# Renormalised Davidson and Davidson–Silver–Siegbahn corrections in the pair model

## 1. Premises and definitions

**P1.** The system consists of $N\ge 1$ identical electron pairs that neither interact nor exchange electrons. The Hamiltonian is a sum of one operator per pair, $H=\sum_{i=1}^{N}h_i$.

**P2.** Each pair has a closed-shell reference configuration $|g\rangle$ and one doubly excited configuration $|d\rangle$. In this orthonormal basis

$$h=\begin{pmatrix}0&K\\K&2\Delta\end{pmatrix},\qquad \Delta>0,\quad K>0 .$$

The sign of $K$ is fixed by the phase of $|d\rangle$. The reference energy is zero, so every ground-state energy below is a correlation energy.

**P3.** No other configuration of a pair, single excitations included, couples to $|g\rangle$ or $|d\rangle$. The products of these two states therefore span an invariant subspace of $H$, and all calculations are made in it. There, configuration interaction with singles and doubles (CISD) coincides with that with doubles (CID).

Let $\Phi_0$ be the product with all pairs in $|g\rangle$. In the double $\Phi_i$ pair $i$ is excited, and in the quadruple $\Phi_{ij}$ two different pairs $i$ and $j$ are excited. Let $c_0$ be the coefficient of $\Phi_0$ in the normalised CID ground state. A corrected energy is defined by

$$E_X=E_{\rm CID}\,(1+f_X). \tag{1}$$

The plain Davidson (D), renormalised Davidson (RD) and Davidson–Silver–Siegbahn (DSS) factors are defined as

$$f_{\rm D}=1-c_0^2,\qquad f_{\rm RD}=\frac{1-c_0^2}{c_0^2},\qquad f_{\rm DSS}=\frac{1-c_0^2}{2c_0^2-1}. \tag{2}$$

A method is size consistent in this model if its energy obeys $E(N)=N\,E(1)$.

**To be shown.** Under P1–P3 the DSS energy equals the energy of the coupled-pair approximation CEPA(0) for every $N$, $K$ and $\Delta$. It is size consistent, whereas the CID, D and RD energies are not.

## 2. The CID problem

**Step 1: reduction to two states.** Each $h_i$ acts on a single pair, so

$$\langle\Phi_0|H|\Phi_0\rangle=0,\qquad \langle\Phi_0|H|\Phi_i\rangle=K,\qquad \langle\Phi_i|H|\Phi_j\rangle=2\Delta\,\delta_{ij}.$$

A combination of doubles whose coefficients sum to zero does not couple to $\Phi_0$. There are $N-1$ independent combinations of this kind, and each is an eigenvector of the CID matrix with eigenvalue $2\Delta$. The remaining combination, $\Phi_S=N^{-1/2}\sum_i\Phi_i$, couples to $\Phi_0$ with the element

$$V=\langle\Phi_0|H|\Phi_S\rangle=K\sqrt N .$$

The block spanned by $\Phi_0$ and $\Phi_S$ has determinant $-V^2<0$. It thus has one negative eigenvalue, which is the CID ground-state energy.

**Step 2: the mixing angle.** Write the normalised ground state as $\cos\theta\,\Phi_0-\sin\theta\,\Phi_S$, so that $c_0=\cos\theta$, and put $t=\tan\theta$. After division by $\cos\theta$ the eigenvalue equation is

$$\begin{pmatrix}0&V\\V&2\Delta\end{pmatrix}\begin{pmatrix}1\\-t\end{pmatrix}=E_{\rm CID}\begin{pmatrix}1\\-t\end{pmatrix}.$$

The first row gives

$$E_{\rm CID}=-Vt , \tag{3}$$

and $t>0$ because the energy is negative. With (3), the second row reads $V-2\Delta t=Vt^2$, or

$$\frac{V}{2\Delta}=\frac{t}{1-t^2}. \tag{4}$$

The left side is positive, so $0<t<1$. The positive root of (4) and the energy are

$$t=\frac{\sqrt{\Delta^2+NK^2}-\Delta}{K\sqrt N},\qquad E_{\rm CID}=\Delta-\sqrt{\Delta^2+NK^2}. \tag{5}$$

Equation (4) is equivalent to $\tan2\theta=K\sqrt N/\Delta$. Hence $t$ rises strictly with $N$ and tends to 1 as $N\to\infty$. Furthermore

$$c_0^2=\frac{1}{1+t^2}>\frac12 , \tag{6}$$

so all denominators in (2) are positive.

## 3. Full CI and CEPA(0)

**Step 3: full CI.** By P1 the ground state in the whole product space is the product of the ground states of the separate pairs. Each factor is proportional to $|g\rangle-\tau|d\rangle$, where $\tau$ is the value of $t$ at $N=1$. By (3) each pair contributes $-K\tau$, and by (4) $\tau=K(1-\tau^2)/(2\Delta)$. The full CI (FCI) energy is therefore

$$E_{\rm FCI}=-NK\tau=-\frac{NK^2}{2\Delta}\,(1-\tau^2). \tag{7}$$

It is size consistent, since $\tau$ does not depend on $N$.

**Step 4: the coupled-pair equation.** Give $\Phi_0$ the coefficient 1, each $\Phi_i$ the coefficient $a$ and each $\Phi_{ij}$ the coefficient $b$. A given double couples, with element $K$, to $\Phi_0$ and to the $N-1$ quadruples that contain it. Projection of the Schrödinger equation on $\Phi_0$ and on $\Phi_i$ gives

$$E=NKa,\qquad K+2\Delta a+(N-1)Kb=Ea . \tag{8}$$

CID sets $b=0$ and leaves the term $Ea=NKa^2$ uncompensated. The product state of Step 3 has $b=a^2$, so that

$$(N-1)Kb=Ea-Ka^2 .$$

The quadruples thus cancel $Ea$ up to the term $Ka^2$, which is missing because pair $i$ cannot be excited twice. CEPA(0) is defined by taking the cancellation to be complete. Then (8) becomes $K+2\Delta a=0$, and

$$E_{\rm CEPA(0)}=-\frac{NK^2}{2\Delta}=-\frac{V^2}{2\Delta}=-\frac{Vt}{1-t^2}, \tag{9}$$

where the last form follows from (4).

## 4. The corrected energies

**Step 5: the factors in terms of $t$.** Equation (6) gives

$$1-c_0^2=\frac{t^2}{1+t^2},\qquad 2c_0^2-1=\frac{1-t^2}{1+t^2}.$$

Insertion in (2) yields

$$f_{\rm D}=\frac{t^2}{1+t^2},\qquad f_{\rm RD}=t^2,\qquad f_{\rm DSS}=\frac{t^2}{1-t^2}.$$

**Step 6: the energies.** Combine these factors with (1) and (3):

$$E_{\rm D}=-Vt\,\frac{1+2t^2}{1+t^2}=-Vt\,(1+t^2-t^4+\dots), \tag{10}$$

$$\boxed{E_{\rm RD}=-Vt\,(1+t^2)} \tag{11}$$

$$\boxed{E_{\rm DSS}=-\frac{Vt}{1-t^2}=-\frac{NK^2}{2\Delta}=E_{\rm CEPA(0)}} \tag{12}$$

The identification in (12) is equation (9), and no expansion was used to reach it.

Because $t<1$, the CEPA(0) energy is the convergent geometric series $-Vt\,(1+t^2+t^4+\dots)$. CID is its first term. The plain Davidson energy reproduces the second term and has the third with the opposite sign. The renormalised energy is the sum of the first two terms, and the DSS energy is the sum of the whole series.

## 5. Consequences

**Step 7: a common form.** Define the fractional deficit $r_X$ of a method by

$$E_X=E_{\rm CEPA(0)}\,(1-r_X). \tag{13}$$

Equations (3) and (9) give $E_{\rm CID}=E_{\rm CEPA(0)}(1-t^2)$, so $1-r_X=(1-t^2)(1+f_X)$ for the corrected energies. The FCI deficit is read from (7).

To expand in the coupling, put $x=K/(2\Delta)$. The square of (4) is $t^2=Nx^2(1-t^2)^2$, and iteration at fixed $N$ and small $x$ gives

$$t^2=Nx^2-2N^2x^4+5N^3x^6+O(x^8).$$

| Method | $r_X$ | Leading terms |
|---|---|---|
| CID | $t^2$ | $Nx^2-2N^2x^4$ |
| D | $2t^4/(1+t^2)$ | $2N^2x^4-10N^3x^6$ |
| RD | $t^4$ | $N^2x^4-4N^3x^6$ |
| DSS | $0$ | $0$ |
| FCI | $\tau^2$ | $x^2-2x^4$ |

For $0<t<1$ we have $0<t^4<2t^4/(1+t^2)<t^2$. Since $E_{\rm CEPA(0)}$ is negative,

$$E_{\rm DSS}<E_{\rm RD}<E_{\rm D}<E_{\rm CID}<0 .$$

**Step 8: size consistency.** The prefactor in (13), $E_{\rm CEPA(0)}=-2\Delta Nx^2$, is proportional to $N$. A method is therefore size consistent if and only if its deficit is independent of $N$. This holds for DSS. The deficits of CID, D and RD rise strictly with $t$, and hence with $N$, so these three methods are not size consistent. This completes the proof.

The table also shows the order in $K$ at which size consistency is lost. CID contains the fourth-order term $+2\Delta N^2x^4$, which all three corrections remove. At sixth order D leaves $+4\Delta N^3x^6$, and RD leaves half of that.

For $N\to\infty$ at fixed $K$ and $\Delta$, the limit $t\to1$ in (3), (10) and (11) gives

$$E_{\rm CID}\sim-K\sqrt N,\qquad E_{\rm D}\sim-\tfrac32K\sqrt N,\qquad E_{\rm RD}\sim-2K\sqrt N .$$

Their energies per pair tend to zero, while that of DSS stays at $-K^2/(2\Delta)$.

**Step 9: error against full CI.** Subtracting (7) from (13) gives

$$E_X-E_{\rm FCI}=\frac{NK^2}{2\Delta}\,(r_X-\tau^2). \tag{14}$$

A method lies below full CI when $r_X<\tau^2$. DSS does so for every $N$, by $K^2\tau^2/(2\Delta)$ per pair. For $N=1$ we have $t=\tau$, so CID equals full CI and all three corrected energies lie below it.

## 6. Numerical illustration: a pair model of CO

Take a CISD calculation on CO with the given reference weight $c_0^2$ = 0.89. Represent the valence shell by an assumed number $N$ = 5 of identical pairs obeying P1–P3, and assume a CISD correlation energy of −0.30 hartree. The results below belong to this model and are not properties of the real molecule.

Equation (6) gives $t^2$ = 0.1236 and $t$ = 0.3516. Equations (3) and (4) then fix the model parameters:

- $V=-E_{\rm CID}/t$ = 0.8533 hartree,
- $K=V/\sqrt N$ = 0.3816 hartree,
- $\Delta=V(1-t^2)/(2t)$ = 1.064 hartree.

Equation (5) with $N=1$ gives $\tau^2$ = 0.0303.

To measure size consistency, take two non-interacting copies of the model molecule, that is, $2N$ pairs with the same $K$ and $\Delta$. By (5) and (6) their reference weight is 0.831. Define $\delta_X=E_X(2N)-2E_X(N)$, with each correction evaluated from the reference weight of the system concerned. Energies in the table are in hartree.

| Method | $f_X$ | $r_X$ | $E_X$ | $E_X-E_{\rm FCI}$ | $\delta_X$ |
|---|---|---|---|---|---|
| CISD | 0 | 0.1236 | -0.30000 | 0.03195 | 0.05501 |
| D | 0.1100 | 0.0272 | -0.33300 | -0.00105 | 0.02869 |
| RD | 0.1236 | 0.0153 | -0.33708 | -0.00513 | 0.01802 |
| DSS | 0.1410 | 0 | -0.34231 | -0.01036 | 0 |
| FCI | – | 0.0303 | -0.33195 | 0 | 0 |

Direct evaluation of (9) gives $-NK^2/(2\Delta)$ = -0.34231 hartree, equal to the DSS entry as (12) requires.

All three corrected energies have $r_X<\tau^2$ and so, by (14), lie below the full CI energy of the model. The plain Davidson energy is the closest to it here, because its size-dependent deficit is the nearest to $\tau^2$. The size-consistency error falls in the order CISD, D, RD, and it vanishes for DSS.

The CISD and corrected energies per pair are compared with full CI in the figure, as functions of $N$ at fixed $K$ = 0.3816 hartree and $\Delta$ = 1.064 hartree. The size-consistent DSS and FCI energies give horizontal lines, with DSS lower by 0.00207 hartree per pair, while the CISD, D and RD curves rise towards zero. The D and RD curves start below the FCI line and cross it, D just beyond the value $N$ = 5 assumed for CO, so the small error of D in the table is particular to this size.

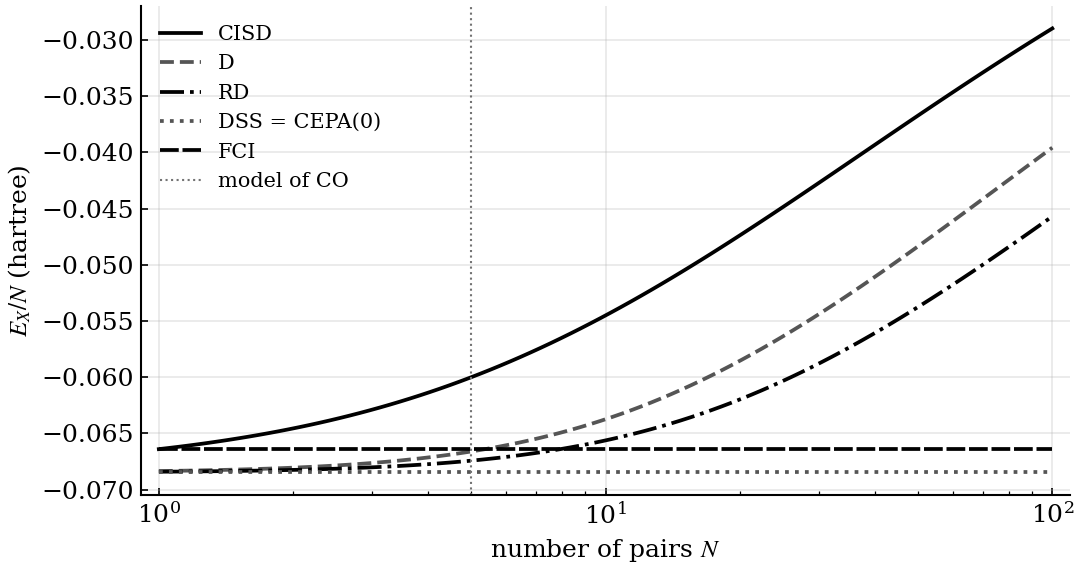

